# Coercive field versus sweep rate and frequency

## 1. Premises and conventions

A ferroelectric film has two polarisation states, $-P_s$ and $+P_s$. Its switching obeys the following premises.

1. **Field.** The field is uniform and follows a triangular wave of amplitude $E_0$ and frequency $f$. A half-cycle starts at $t=0$ with $E=0$. $E$ is counted positive along the polarisation that grows during this half-cycle.
2. **Start.** At $t=0$ the film is entirely in the state $-P_s$, apart from point nuclei of the state $+P_s$.
3. **Nuclei.** The nuclei are placed independently and uniformly with density $N$ per unit $d$-dimensional volume. Their number is fixed: none appears later. The film is unbounded in the $d$ growth dimensions.
4. **Growth.** Each wall advances along its outward normal with speed $v(E)$, set by the instantaneous applied field. $v$ is continuous, and positive for $E>0$.

For $d=2$ the domains are cylinders through the film thickness, and $N$ is a number per area.

The switched fraction is $X$, and the switchable polarisation is $P=P_s(2X-1)$. The linear dielectric response is not part of $P$. The coercive field $E_c$ is the field at which $P=0$, hence $X=1/2$.

On the rising branch $E=Rt$. The field climbs from 0 to $E_0$ in a quarter period, $1/(4f)$, so

$$R=4fE_0. \tag{1}$$

## 2. Switched fraction

A free wall has travelled the distance

$$r(t)=\int_0^t v\big(E(t')\big)\,dt'. \tag{2}$$

**Impingement.** Let a point $x$ have its nearest nucleus $n$ at distance $\rho$. Take a point $p$ on the segment from $n$ to $x$, at distance $\sigma$ from $n$. For any other nucleus $m$ the triangle inequality gives

$$|m-p|\ge|m-x|-|x-p|\ge\rho-(\rho-\sigma)=\sigma .$$

No other domain reaches $p$ before that of $n$ does. The wall from $n$ therefore runs unobstructed to $x$, and $x$ switches when $r=\rho$. So $x$ is unswitched at time $t$ if and only if no nucleus lies within $r(t)$ of it.

**Probability.** The ball of radius $r$ has volume $C_dr^d$, with $C_1=2$, $C_2=\pi$, $C_3=4\pi/3$. Place $M=N\Omega$ nuclei in a volume $\Omega$. The probability that all of them miss the ball is

$$\left(1-\frac{NC_dr^d}{M}\right)^{M}\longrightarrow e^{-NC_dr^d}\qquad(M\to\infty,\ N\text{ fixed}).$$

This is the unswitched fraction, so

$$X=1-\exp\left(-NC_d\,r^d\right). \tag{3}$$

**Half switching.** $X=1/2$ requires $NC_dr^d=\ln2$, that is $r=L$ with

$$L=\left(\frac{\ln 2}{NC_d}\right)^{1/d}. \tag{4}$$

## 3. Condition for the coercive field

On the ramp $dt'=dE'/R$. Equation (2) with $r=L$ becomes

$$\int_0^{E_c}v(E')\,dE'=RL. \tag{5}$$

The left side increases strictly with $E_c$, so there is at most one root. The root lies on the rising branch if $E_c\le E_0$, which is assumed from here on.

**Logarithmic slope.** Differentiate (5) with respect to $R$ at fixed $L$: $v(E_c)\,dE_c/dR=L$. Hence

$$s\equiv\frac{d\ln E_c}{d\ln R}=\frac{RL}{E_c\,v(E_c)}. \tag{6}$$

At fixed $E_0$, equation (1) gives $d\ln R=d\ln f$, so $s$ is also the slope against frequency.

## 4. Power-law wall speed

Let $v=kE^a$ with $k>0$ and $a>0$. Then

$$r=\frac1R\int_0^E kE'^a\,dE'=\frac{kE^{a+1}}{(a+1)R},$$

$$X=1-\exp\left[-NC_d\left(\frac{kE^{a+1}}{(a+1)R}\right)^d\right].$$

Setting $r=L$ and using (1),

$$\boxed{E_c=\left[\frac{(a+1)RL}{k}\right]^{1/(a+1)}=\left[\frac{4(a+1)L}{k}\,fE_0\right]^{1/(a+1)}} \tag{7}$$

Thus $E_c\propto(fE_0)^{1/(a+1)}$ and $s=1/(a+1)$. The dimension $d$ enters through $L$ and leaves the exponent unchanged.

## 5. Activated wall speed

Let $v=v_\infty e^{-E_a/E}$, with $v(0)=0$ and activation field $E_a$. Write $u=E_a/E$. Substitute $E'=E/(1+w)$, so that $dE'=-E\,dw/(1+w)^2$ and $w$ runs from $\infty$ to 0:

$$\int_0^E e^{-E_a/E'}dE'=E\,e^{-u}S(u),\qquad S(u)=\int_0^\infty\frac{e^{-uw}}{(1+w)^2}\,dw. \tag{8}$$

With $u_c=E_a/E_c$, condition (5) reads

$$\boxed{E_c\,e^{-u_c}\,S(u_c)=\frac{RL}{v_\infty}} \tag{9}$$

**Bounds on $S$.** For $w>0$, $e^{-2w}<(1+w)^{-2}<1$. Multiplying by $e^{-uw}$ and integrating,

$$\frac1{u+2}<S(u)<\frac1u. \tag{10}$$

**Leading form.** By (10), $uS(u)\to1$ as $u\to\infty$. Replacing $S$ by $1/u$ in (9) gives an approximate coercive field $E_\ell$:

$$\frac{E_\ell^2}{E_a}\,e^{-E_a/E_\ell}=\frac{RL}{v_\infty}. \tag{11}$$

Put $q=RL/(v_\infty E_a)$ and $u_\ell=E_a/E_\ell$. Then $u_\ell^2e^{u_\ell}=1/q$. The positive square root, divided by 2, is $(u_\ell/2)e^{u_\ell/2}=1/(2\sqrt q)$. With the principal Lambert function $W$, defined by $We^W=z$,

$$E_\ell=\frac{E_a}{2W\left(\dfrac{1}{2\sqrt q}\right)}. \tag{12}$$

**Error of the leading form.** Let $F(E)=(E^2/E_a)e^{-E_a/E}$. Equations (9) and (11) give $F(E_c)/F(E_\ell)=1/[u_cS(u_c)]$. By (10) this ratio lies between 1 and $1+2/u_c$. Since $F$ increases with $E$, $E_\ell<E_c$. Its logarithmic slope is $d\ln F/d\ln E=u+2$, which is at least $u_c+2$ between $E_\ell$ and $E_c$. Therefore

$$0<\ln\frac{E_c}{E_\ell}<\frac{\ln(1+2/u_c)}{u_c+2}<\frac{2}{u_c(u_c+2)}. \tag{13}$$

## 6. Logarithmic dependence on frequency

Insert (9) into (6), with $v(E_c)=v_\infty e^{-u_c}$:

$$s=S(u_c). \tag{14}$$

Since $u_c=E_a/E_c$, at fixed $E_0$

$$\frac{d}{d\ln f}\left(\frac1{E_c}\right)=-\frac{S(u_c)}{E_c}=-\frac{u_cS(u_c)}{E_a}.$$

By (10), $u_cS(u_c)$ lies between $u_c/(u_c+2)$ and 1. Integrate from $f_1$ to $f_2>f_1$. As $u_c$ falls with $f$, its value $u_2$ at $f_2$ is the smallest on the interval, and

$$\boxed{\frac{u_2}{u_2+2}\,\frac{\ln(f_2/f_1)}{E_a}<\frac1{E_c(f_1)}-\frac1{E_c(f_2)}<\frac{\ln(f_2/f_1)}{E_a}} \tag{15}$$

For $u_2\gg2$ the reciprocal coercive field falls linearly in $\ln f$, with slope $-1/E_a$. This is the sense in which the rise of $E_c$ is logarithmic.

**Relation to the power law.** Choose $a$ and $k$ so that (7) matches both $E_c$ and $s$ of the activated law at one frequency. Then $a=1/S(u_c)-1$, and (10) places $a$ between $u_c-1$ and $u_c+1$. By (6), the two wall speeds at $E_c$ also agree.

From (8), $S$ decreases with $u$. Raising $f$ lowers $u_c$ and so raises $s$: the activated curve of $\ln E_c$ against $\ln f$ is strictly convex. The matched power law is its tangent and lies below it at every other frequency.

## 7. Frequency limit and reset

For the activated law, $E_c=E_0$ at a frequency $f_*$. Setting $E=E_0$ and $R=4f_*E_0$ in (9),

$$f_*=\frac{v_\infty}{4L}\,e^{-E_a/E_0}\,S(E_a/E_0). \tag{16}$$

For $f<f_*$ the coercive field lies below $E_0$. At the field peak $r=Lf_*/f$, because $r$ is proportional to $1/f$ at fixed $E_0$. The falling branch adds an equal distance. With (3) and (4), the unswitched fraction at the end of the half-cycle is

$$1-X_{\rm end}=2^{-(2f_*/f)^d}. \tag{17}$$

Premise 2 is consistent with periodic driving when this fraction is much smaller than 1 and the next half-cycle starts with a fresh set of nuclei of density $N$.

## 8. Illustration: model AlScN film, 1 to 100 kHz

Take a model AlScN film with $d=2$ and the activated law. The assumed parameters are $N=$ 10¹¹ cm$^{-2}$, $v_\infty=$ 1000 m/s and $E_a=$ 6 V/nm. The triangular field has amplitude $E_0=$ 0.7 V/nm. The results belong to this model.

**Length.** Equation (4) gives $L=\sqrt{\ln2/(\pi N)}=$ 14.9 nm.

**Range.** Equation (16) gives $f_*=$ 306 kHz, above the whole frequency range. At 100 kHz, equation (17) leaves an unswitched fraction of 5.0 × 10⁻¹². The fraction is smaller still at lower frequencies, so premise 2 holds to this accuracy.

**Coercive fields.** The table lists the root of (9), the leading form (12), and the power law (7) matched at 10 kHz. The matching gives $a=$ 12.3 and a wall speed at $E_c$ of 0.0106 m/s.

| $f$ (kHz) | $R$ (V/(nm s)) | $E_a/E_c$ | $E_c$ from (9) (V/nm) | $E_\ell$ from (12) (V/nm) | Power law (V/nm) |
|---|---|---|---|---|---|
| 1 | 2800 | 13.5 | 0.4459 | 0.4421 | 0.4406 |
| 10 | 28000 | 11.5 | 0.5237 | 0.5179 | 0.5237 |
| 100 | 2.80 × 10⁵ | 9.50 | 0.6315 | 0.6219 | 0.6225 |

The leading form lies below the root of (9) in every row, as (13) requires. The matched power law lies below it at both ends, as convexity requires.

The plot below shows the three coercive fields against frequency, continued down to 0.01 kHz, with $E_0=$ 0.7 V/nm, $E_a=$ 6 V/nm, $v_\infty=$ 1000 m/s and $N=$ 10¹¹ cm$^{-2}$ held fixed. The power law touches the root of (9) at 10 kHz and falls below it on both sides, while the leading form stays slightly below the root throughout.

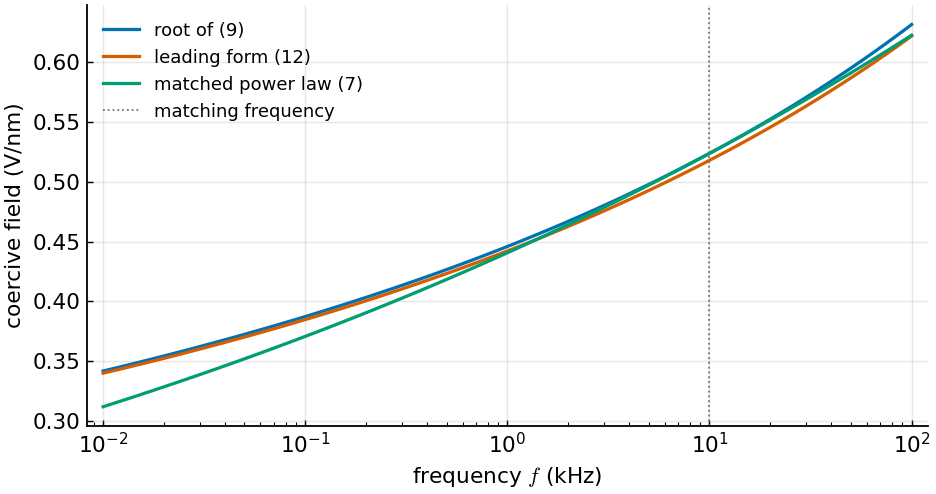

**Check of the logarithmic law.** Between 1 and 100 kHz, $E_a/E_c$ falls by 3.96. Multiplied by $E_a$, the bounds in (15) are 3.80 and 4.61, and the fall lies between them. Over these two decades the model's coercive field rises by a factor of 1.42.